# Nested-dissection cost of sparse factorisation on device meshes

**Statement.** A regular mesh has $n$ nodes along each direction, so $N=n^2$ in 2D and $N=n^3$ in 3D. With a fixed number of unknowns per node, LU factorisation costs:

| Mesh | Ordering | Factor storage | Operations |
|---|---|---|---|
| 2D | nested dissection | $O(N\log N)$ | $O(N^{3/2})$ |
| 2D | banded | $O(N^{3/2})$ | $O(N^2)$ |
| 3D | nested dissection | $O(N^{4/3})$ | $O(N^2)$ |
| 3D | banded | $O(N^{5/3})$ | $O(N^{7/3})$ |

**Conventions.**

- Each node couples to itself and to its nearest neighbours along the mesh lines. The matrix has a symmetric pattern; its values need not be symmetric.
- Pivots are taken in the given order and are nonzero.
- One operation is one multiplication with its subtraction. Divisions are not counted.
- Storage counts the entries of $L$ and $U$ without the unit diagonal of $L$.
- A *front* consists of $s$ pivots, eliminated together, and the $b$ later unknowns to which they may couple. It is stored and processed as a dense matrix.
- Problems 1 to 6 take one unknown per node. Problem 7 takes three.

## Problem 1. Cost of one front

Show that a front with $s$ pivots and $b$ later unknowns needs

$$S(s,b)=(s+b)^2-b^2=s^2+2sb$$

stored entries and

$$P(s,b)=\frac{(s+b)^3-b^3}{3}-\frac{s^2+2sb}{2}+\frac{s}{6}$$

operations, and that both grow with $s$ and with $b$.

**Solution.** A pivot with $r$ unknowns left behind it in the front stores $r$ entries of $L$, $r$ entries of $U$ and itself. It updates an $r\times r$ block, which takes $r^2$ operations. Over the $s$ pivots, $r$ runs from $b+s-1$ down to $b$. Hence

$$S=\sum_{r=b}^{b+s-1}(2r+1),\qquad P=\sum_{r=b}^{b+s-1}r^2 .$$

The first sum telescopes, because $2r+1=(r+1)^2-r^2$. The second follows from

$$\sum_{r=0}^{t-1}r^2=\frac{t^3}{3}-\frac{t^2}{2}+\frac t6,$$

taken at $t=b+s$ minus its value at $t=b$.

A larger $s$ adds terms that are not negative, and a larger $b$ enlarges every term, so both sums grow. Since $r^2\le\int_r^{r+1}x^2\,dx$, also

$$P(s,b)\le\frac{(s+b)^3-b^3}{3}.$$

## Problem 2. Dissecting a square mesh

Let the nodes be $(x,y)$ with $1\le x,y\le L-1$ and $L=2^K$. Construct an elimination order whose fronts have, for each $M=2,4,\dots,L$,

$$s=2M-3,\qquad b\le4(M-1),$$

with $(L/M)^2$ fronts of each size $M$.

**Solution.** The lines on which $x$ or $y$ is a multiple of $M$ cut the mesh into $(L/M)^2$ cells. Each cell holds $(M-1)^2$ nodes strictly inside. Its *cross* is the set of inner nodes on its two midlines. The midlines hold $M-1$ nodes each and share one, so $s=2(M-1)-1=2M-3$. Removing the cross leaves four cells of size $M/2$.

Eliminate all crosses with $M=2$ first, then those with $M=4$, and so on up to $M=L$. Each node lies in one cross, which the node count confirms:

$$\sum_{q=1}^{K}4^{K-q}\,(2\cdot2^q-3)=(2^K-1)^2 .$$

It remains to bound $b$. Let $R$ be the inner nodes of a cell and $B$ the mesh nodes next to them across its four sides. Each side has at most $M-1$ such nodes, so $B$ has at most $4(M-1)$. All of $B$ lies on crosses of larger cells and is eliminated after $R$.

Eliminating a node $v$ joins those neighbours of $v$ that remain. Suppose that nodes of $R$ have had neighbours in $R\cup B$ alone up to some step. A new link to a node of $R$ then requires $v\in R\cup B$. As $B$ is still waiting, $v\in R$, and the other end of the link is a neighbour of $v$, again in $R\cup B$. By induction the property holds until $R$ is eliminated. When the cross is reached, the rest of $R$ is gone, so the cross couples to itself and to $B$.

## Problem 3. Nested dissection in 2D

Show that for every $n\ge2$ the order of Problem 2 gives $O(N\log N)$ storage and $O(N^{3/2})$ operations.

**Solution.** Take first $n=L-1$. From $s\le2M$ and $b\le4M$, Problem 1 gives per front

$$S\le E\,M^2,\qquad E=6^2-4^2,\qquad P\le A_4M^3,\qquad A_c=\frac{(c+2)^3-c^3}{3}.$$

With $M=2^q$ and $4^{K-q}$ fronts of this size,

$$\sum_{q=1}^K4^{K-q}E\,4^q=E\,K\,L^2,$$

$$\sum_{q=1}^K4^{K-q}A_4\,8^q=A_4L^2(2L-2)<2A_4L^3 .$$

Every level has the same storage bound, and the $K=\log_2L$ levels produce the logarithm. The operation bound doubles from one level to the next larger one, so the sum stays below twice its last term.

For general $n$ choose the smallest $K$ with $2^K\ge n+1$. Then $2^{K-1}\le n$, hence $L\le2n$. Place the $n\times n$ mesh inside the mesh with $L-1$ nodes per direction and keep the order. Each front loses nodes or stays as it is, so by Problem 1 no cost rises. Therefore

$$\text{storage}\le4E\,N\left(1+\tfrac12\log_2N\right),\qquad\text{operations}<16A_4N^{3/2}.$$

## Problem 4. Nested dissection in 3D

Show that dissection by three midplanes gives $O(N^{4/3})$ storage and $O(N^2)$ operations.

**Solution.** A cubic cell of size $M$ has $(M-1)^3$ inner nodes. Its three midplanes leave eight cells of size $M/2$, so the separator holds

$$s=(M-1)^3-8\left(\frac M2-1\right)^3=3M^2-9M+7\le3M^2$$

nodes for $M\ge2$. Six faces give $b\le6(M-1)^2\le6M^2$. Separators of smaller cells are eliminated first. The induction of Problem 2 rests on two properties: $B$ separates $R$ from the rest, and $B$ is eliminated after $R$. Both hold here, with $B$ now the mesh nodes next to $R$ across the six faces, so the induction carries over. Per front,

$$S\le F\,M^4,\qquad F=9^2-6^2,\qquad P\le C\,M^6,\qquad C=\frac{9^3-6^3}{3}.$$

There are $8^{K-q}$ fronts with $M=2^q$. The sums are

$$F\sum_{q=1}^K8^{K-q}\,16^q=F\,L^3(2L-2)<2F\,L^4,$$

$$C\sum_{q=1}^K8^{K-q}\,64^q=C\,L^3\,\frac{8L^3-8}{7}<\frac{8C}{7}L^6 .$$

The embedding of Problem 3 again gives $L\le2n$. With $n=N^{1/3}$ the bounds become $O(N^{4/3})$ and $O(N^2)$. Here the storage bound also doubles from level to level, so no logarithm appears.

## Problem 5. Banded elimination

Number the nodes line by line, in 3D plane by plane, and treat the band as dense. Show that the operations grow as $N^2$ in 2D and as $N^{7/3}$ in 3D.

**Solution.** The farthest neighbour of a node is $w$ places away, with $w=n$ in 2D and $w=n^2$ in 3D. A node with $r$ nodes behind it is a front with $s=1$ and $b=\min(w,r)$. Summing $b^2$ over $r=0,\dots,N-1$ gives

$$(N-w)w^2+\frac{(w-1)w(2w-1)}{6}.$$

The storage is $(N-w)(2w+1)+w^2$. In both dimensions $w/N=1/n\to0$, so the leading terms are $Nw^2$ and $2Nw$:

- 2D: $N^2$ operations and $2N^{3/2}$ entries;
- 3D: $N^{7/3}$ operations and $2N^{5/3}$ entries.

## Problem 6. The constant in 2D

Cells at the mesh edge have fewer neighbours. Show that with this taken into account the operations of Problem 2 approach $\kappa L^3$ for large $L$, where

$$\kappa=A_0+\frac47A_2+\frac4{21}A_3+\frac5{21}A_4 .$$

**Solution.** A cell with $c$ sides inside the mesh has $b=c(M-1)$. Let $M=L/2^j$. For $j=0$ the single cell has $c=0$. For $j\ge1$ there are

- 4 corner cells with $c=2$,
- $4(2^j-2)$ edge cells with $c=3$,
- $(2^j-2)^2$ inner cells with $c=4$.

The leading part of $P$ for such a cell is $A_cM^3=A_cL^3\,8^{-j}$. The remainder is $O(M^2)$ per cell and $O(KL^2)$ in total, which vanishes after division by $L^3$. With

$$\sum_{j\ge1}8^{-j}=\frac17,\qquad\sum_{j\ge1}4^{-j}=\frac13,\qquad\sum_{j\ge1}2^{-j}=1,$$

the weights are $4/7$ for the corners, $4(1/3-2/7)=4/21$ for the edges and $1-4/3+4/7=5/21$ for the inner cells. This gives $\kappa=$ 31.6, against the bound $2A_4=$ 101 of Problem 3.

The mesh size $L$ is varied along the horizontal axis, and the operations divided by $L^3$ are plotted for $n=L-1$ with one unknown per node. The dissection counts rise towards $\kappa$ and stay below the bound $2A_4$, while the banded count of Problem 5 keeps growing. The two orderings lie close together on the smallest meshes and separate as $L$ increases.

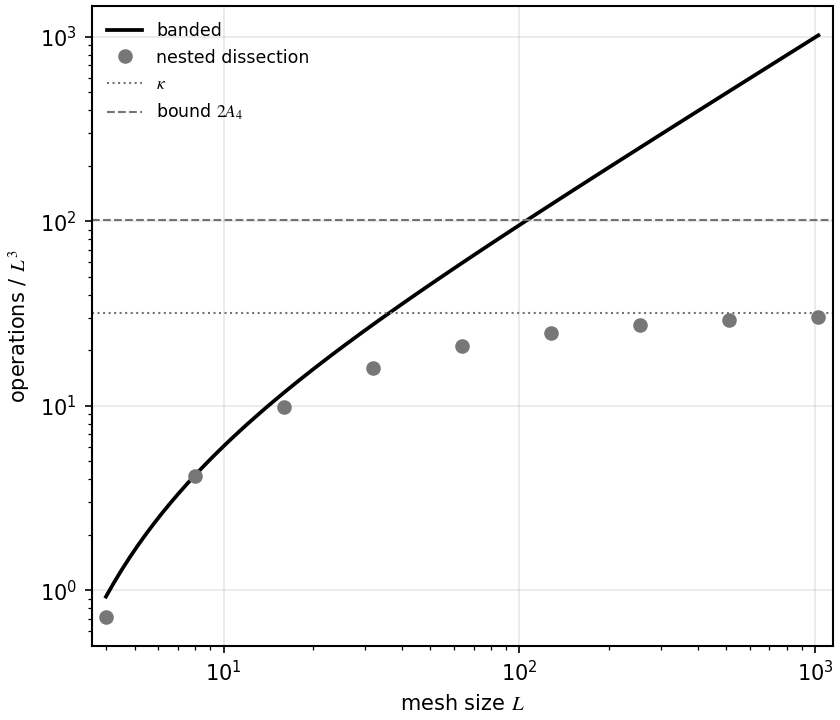

## Problem 7. A 2D power IGBT cell

A 2D IGBT cell is discretised with 2 × 10⁵ nodes. The mesh is assumed to be a tensor product of 400 by 500 lines. Each Newton step solves for the potential, the electron density and the hole density together, so each node carries $d=3$ unknowns. Bound the cost of one factorisation by nested dissection and compare it with banded elimination. Matrix entries take 8 bytes, and 1 GB is $10^9$ bytes.

**Solution.** Nested dissection needs at most 1.06 × 10¹¹ operations and 2.04 GB. Banded elimination needs 8.64 × 10¹¹ operations and 11.5 GB.

*Dissection.* The smallest power of two above both line counts is $L=2^9=$ 512, so the mesh fits into one with 511 nodes per direction. As in Problem 3, the count for the larger mesh bounds the cost for the cell. Three unknowns per node turn a front $(s,b)$ into $(3s,3b)$. Storage grows by exactly $d^2=9$, and the leading part of the operations by $d^3$. With the cells of Problem 6, $M=L/2^j$ and $s=2M-3$, the operations are

$$P(3(2L-3),0)+\sum_{j=1}^{8}\Big[4P_2+4(2^j-2)P_3+(2^j-2)^2P_4\Big],$$

$$P_c=P\big(3s,\,3c(M-1)\big).$$

Replacing $P$ by $S$ gives the storage, 2.54 × 10⁸ entries.

*Band.* Numbering along the shorter mesh direction gives $w=$ 400. Each node is a front with 3 pivots. The last $w$ nodes together form one dense block, so the operations are

$$(N-w)\,P(3,3w)+P(3w,0),$$

and the storage, with $S$ in place of $P$, is 1.44 × 10⁹ entries.

| One factorisation | Nested dissection, upper bound | Banded |
|---|---|---|
| Operations | 1.06 × 10¹¹ | 8.64 × 10¹¹ |
| Factor entries | 2.54 × 10⁸ | 1.44 × 10⁹ |
| Factor memory in GB | 2.04 | 11.5 |

For this model mesh, dissection therefore saves a factor of at least 8.15 in operations and at least 5.66 in storage.

*Refinement.* Doubling both line counts multiplies $N$ by 4 and $L$ by 2. The same formulas, with the sum now running to $j=9$, give at most 8.77 × 10¹¹ operations for dissection and 1.38 × 10¹³ for the band. The guaranteed saving in operations rises to a factor of 15.8. This follows the leading terms: $L^3$ grows by 8, while $Nw^2$ grows by 16.